# Thermodynamic limit of luminescent concentration, worked towards Nd-doped glass

I want to know how strongly a luminescent plate can concentrate diffuse light. Light is absorbed at photon energy $E_1$ and emitted at $E_2<E_1$, and the plate sits at temperature $T$.

My conventions:

- $L$ is the spectral photon radiance: photons per time, projected area, solid angle and photon energy, summed over both polarisations.
- $f$ is the mean photon number per mode.
- Wavelengths are vacuum wavelengths, and $k$ is Boltzmann's constant.
- The incident light arrives from air, with index 1. The plate has index $n$.

To any occupation $f$ at energy $E$ I assign a chemical potential $\mu$ relative to the plate temperature $T$:

$$f=\frac{1}{e^{(E-\mu)/kT}-1},\qquad \frac{1+f}{f}=e^{(E-\mu)/kT}.$$

At fixed $E$ and $T$, $f$ grows with $\mu$. Thermal radiation at $T$ has $\mu=0$.

## Problem 1. From occupation to radiance

Express $L$ through $f$ in a transparent isotropic medium of index $n$. Find the photon flux density through a surface when $L$ fills a cone of half-angle $\theta$ about the normal.

**Solution.** Per volume and solid angle there are $2p^2\,dp/h^3$ modes, with $p=nE/c$. They carry photons at the group velocity $v=dE/dp$. The factor $v\,dp$ equals $dE$, so dispersion cancels:

$$L=\frac{2n^2E^2}{h^3c^2}\,f .$$

The flux density per photon energy is

$$J=2\pi L\int_0^{\theta}\cos\theta'\sin\theta'\,d\theta'=\pi L\sin^2\theta .$$

As a check on the factors, I set $n=1$, $\theta=\pi/2$ and $\mu=0$, then integrate $EJ$ over all energies. This gives $2\pi^5k^4T^4/(15h^3c^2)=\sigma T^4$, the Stefan–Boltzmann law.

## Problem 2. The sine limit without a Stokes shift

A passive linear optic leaves photon energies unchanged. Incident light from air has occupation $f_1$ within a cone of half-angle $\theta_1$ and zero outside it. Bound the flux concentration $X=J_{\text{out}}/J_{\text{in}}$ at a receiver embedded in index $n$.

**Solution.** I take the incoming modes to be mutually incoherent and leave out the optic's own thermal emission. Each outgoing occupation is then a weighted sum of incoming ones, $f_{\text{out}}=\sum_j w_jf_j$, with $w_j\ge0$ and $\sum_jw_j\le1$. Hence $f_{\text{out}}\le f_1$.

By Problem 1, the output is largest when it fills the hemisphere:

$$X\le\frac{\pi n^2L_1}{\pi L_1\sin^2\theta_1}=\frac{n^2}{\sin^2\theta_1}.$$

Diffuse light has $\theta_1=\pi/2$, so $X\le n^2$ inside the medium and $X\le1$ for a receiver in air. To exceed this I need a process that raises the occupation itself.

## Problem 3. One chemical potential for the ions

The luminescent ions have a lower and an upper group of states. Each group is thermalised internally at $T$, and both the absorption at $E_1$ and the emission at $E_2$ join the two groups. Show that a single $\mu$ governs both transitions, and that it limits the emitted light.

**Solution.** Let the groups hold total populations $P_L,P_U$ and have partition sums $Z_L,Z_U$, all energies being counted from one common zero. Single states have populations

$$p_l=\frac{P_L}{Z_L}e^{-\varepsilon_l/kT},\qquad p_u=\frac{P_U}{Z_U}e^{-\varepsilon_u/kT}.$$

With $E=\varepsilon_u-\varepsilon_l$ their ratio is

$$\frac{p_u}{p_l}=e^{-(E-\mu)/kT},\qquad \mu=kT\ln\frac{P_UZ_L}{P_LZ_U}.$$

This $\mu$ does not depend on which pair of states I choose.

A mode coupled to such a pair gains photons at the rate

$$\dot f=K\left[p_u(1+f)-p_lf\right],\qquad K>0 .$$

For $\mu<E$ the rate vanishes at $f^*=1/(e^{(E-\mu)/kT}-1)$. Below $f^*$ the ions feed the mode, and above it they drain the mode.

Now I fix the premises of the steady state:

- $\mu$ is uniform over the plate.
- The incident light at $E_1$ has chemical potential $\mu_1$, with $0\le\mu_1<E_2$.
- No light at $E_2$ enters from outside above the thermal level $\mu=0$.
- Excitations are created and removed one at a time, by these photons or by heat exchange with the glass.

Suppose $\mu>\mu_1$. The ions then lose excitation to the modes at $E_1$. They gain none from the modes at $E_2$, which they themselves fill. Heat exchange obeys detailed balance at $T$ and also removes excitation, because $\mu>0$. Every channel drains or is neutral, and at least one drains, so the state is not steady. Therefore $\mu\le\mu_1$.

A mode at $E_2$ starts at or below $\mu=0$ and is fed no higher than $\mu$. Its chemical potential $\mu_2$ thus satisfies

$$\mu_2\le\mu_1 .$$

## Problem 4. The same inequality from entropy

Transfer a small mean number $dN$ of photons from modes at $(E_1,f_1)$ to modes at $(E_2,f_2)$, leaving the ion populations unchanged. Find the entropy produced.

**Solution.** A mode with thermal-type photon statistics has entropy

$$s=k\left[(1+f)\ln(1+f)-f\ln f\right],\qquad \frac{ds}{df}=k\ln\frac{1+f}{f}=\frac{E-\mu}{T}.$$

The glass receives the heat $(E_1-E_2)\,dN$. Adding the three contributions gives

$$\frac{dS}{dN}=-\frac{E_1-\mu_1}{T}+\frac{E_2-\mu_2}{T}+\frac{E_1-E_2}{T}=\frac{\mu_1-\mu_2}{T}.$$

The second law requires $dS\ge0$ for $dN>0$, which again yields $\mu_2\le\mu_1$. The heat released by the Stokes shift pays for the entropy lost when light moves into more densely occupied modes.

## Problem 5. The concentration limit

Turn $\mu_2\le\mu_1$ into a bound on the radiance ratio $C=L_2/L_1$, with $L_1$ measured in air. Find its dilute limit, and a condition under which a Stokes shift raises it above the passive value.

**Solution.** Let $\delta=(E_1-E_2)/kT$. With equal chemical potentials,

$$\frac{1+f_2}{f_2}=\frac{1+f_1}{f_1}\,e^{-\delta}.$$

I solve for $f_2$, which is the largest permitted occupation:

$$\frac{f_2}{f_1}=\frac{e^{\delta}}{1-f_1(e^{\delta}-1)} .$$

The premise $\mu_1<E_2$ is the same as $f_1(e^\delta-1)<1$, so the denominator is positive. With the mode factors of Problem 1, the radiance ratio for output into air obeys

$$C_{\text{air}}\le\left(\frac{E_2}{E_1}\right)^2\frac{e^{\delta}}{1-f_1(e^{\delta}-1)} .$$

In the dilute limit $f_1e^\delta\to0$ this becomes

$$\boxed{C_{\text{air}}\le C_0=\left(\frac{E_2}{E_1}\right)^2\exp\frac{E_1-E_2}{kT}}$$

Inside the guide the bound is $n^2C_0$. Diluteness has to hold for the emitted light too: $f_1\ll1$ alone does not make $f_1e^\delta$ small.

To see when the shift helps, I put $x_i=E_i/kT$ and write

$$\ln C_0=x_1-x_2-2\ln\frac{x_1}{x_2}=\int_{x_2}^{x_1}\left(1-\frac{2}{x}\right)dx .$$

For $E_2\ge2kT$ the integrand is positive throughout the interior of the interval, so every Stokes shift gives $C_0>1$. If incident and emitted light both fill a hemisphere, $C$ is also the ratio of flux densities per photon energy. The bound then permits diffuse light to be concentrated beyond the passive limit of Problem 2.

## Problem 6. Nd-doped glass emitting at 1060 nm

A glass plate at 300 K contains Nd ions that emit at 1060 nm. I assume that they follow the two-group model, with an assumed absorption band at 800 nm and an assumed glass index of 1.5. Diffuse light fills the hemisphere above the plate, with a given spectral irradiance of 0.01 W m⁻² nm⁻¹ at the absorption wavelength. Find the concentration limit and check the dilute condition.

**Solution.** The photon energies are $E_1=hc/\lambda_1$ = 1.550 eV and $E_2=hc/\lambda_2$ = 1.170 eV. Their difference is $\delta$ = 14.70 in units of $kT$, and $E_2/kT$ = 45.2 exceeds 2. The dilute bounds are

- in air: $C_0$ = 1.39 × 10⁶;
- inside the guide: $n^2C_0$ = 3.12 × 10⁶.

For the occupation I convert $J=\pi L_1$ into power per wavelength, using $|dE/d\lambda|=hc/\lambda^2$:

$$\mathcal E_\lambda=\pi L_1E_1\frac{hc}{\lambda_1^2}=\frac{2\pi hc^2}{\lambda_1^5}f_1 .$$

This gives $f_1$ = 8.76 × 10⁻⁹ and $f_1(e^\delta-1)$ = 0.0213. The full bound in air is 1.42 × 10⁶, which lies 2.18 percent above the dilute one.

The premise $\mu_1<E_2$ ends at $f_1=1/(e^\delta-1)$. In this model that corresponds to an irradiance of 0.469 W m⁻² nm⁻¹, and the given irradiance is below it.

## Problem 7. What the plate can use of this limit

The plate is square, with side 1 m and thickness 5 mm. Diffuse light enters through one large face, and the luminescence leaves through the four edges into air. Assume narrow absorption and emission bands of equal energy width, much smaller than $kT$. Find the flux concentration permitted by photon number, and the Stokes shift at which the dilute thermodynamic bound equals it.

**Solution.** Each absorbed photon supplies at most one emitted photon. For side $a$ and thickness $t$ the flux concentration therefore cannot exceed the area ratio

$$G=\frac{a^2}{4at}=\frac{a}{4t},$$

which is 50 here. With equal bandwidths the thermodynamic bound applies to the band fluxes as well, so

$$X\le\min(G,C_{\text{air}}^{\max}),$$

where $C_{\text{air}}^{\max}$ is the full bound of Problem 5. Since $G<C_0\le C_{\text{air}}^{\max}$, photon number sets the tighter bound for the assumed absorption band.

For the required shift I keep $E_2$ fixed and set $C_0=G$:

$$\delta-2\ln\left(1+\frac{kT}{E_2}\,\delta\right)=\ln G .$$

The left side increases with $\delta$ because $E_2>2kT$, so there is one root, $\delta$ = 4.08. It corresponds to a shift of 106 meV and an absorption wavelength of 972 nm. The assumed band at 800 nm lies at shorter wavelength and satisfies the requirement.

Setting $C_0=G$ at fixed $E_2$ picks out the crossing of the two bounds, plotted here against the absorption wavelength for emission at 1060 nm, a plate temperature of 300 K and $G$ = 50. To the left of the crossing photon number sets the lower bound; to the right the dilute thermodynamic bound does, and it falls to the passive value of 1 as the Stokes shift vanishes.

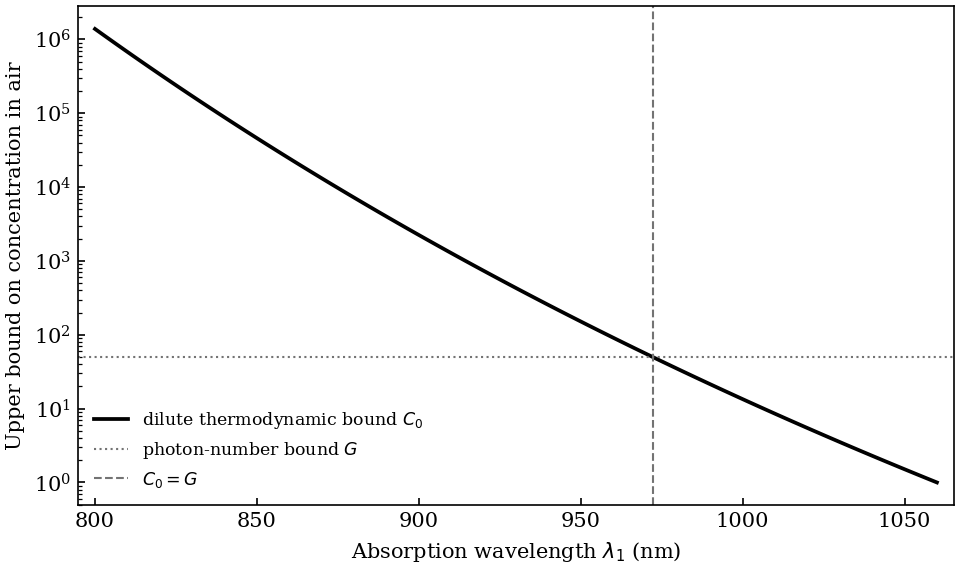

For this model plate, the Stokes shift thus permits edge emission into air at up to 50 times the incident diffuse photon flux density, where a passive optic is held to a factor of 1.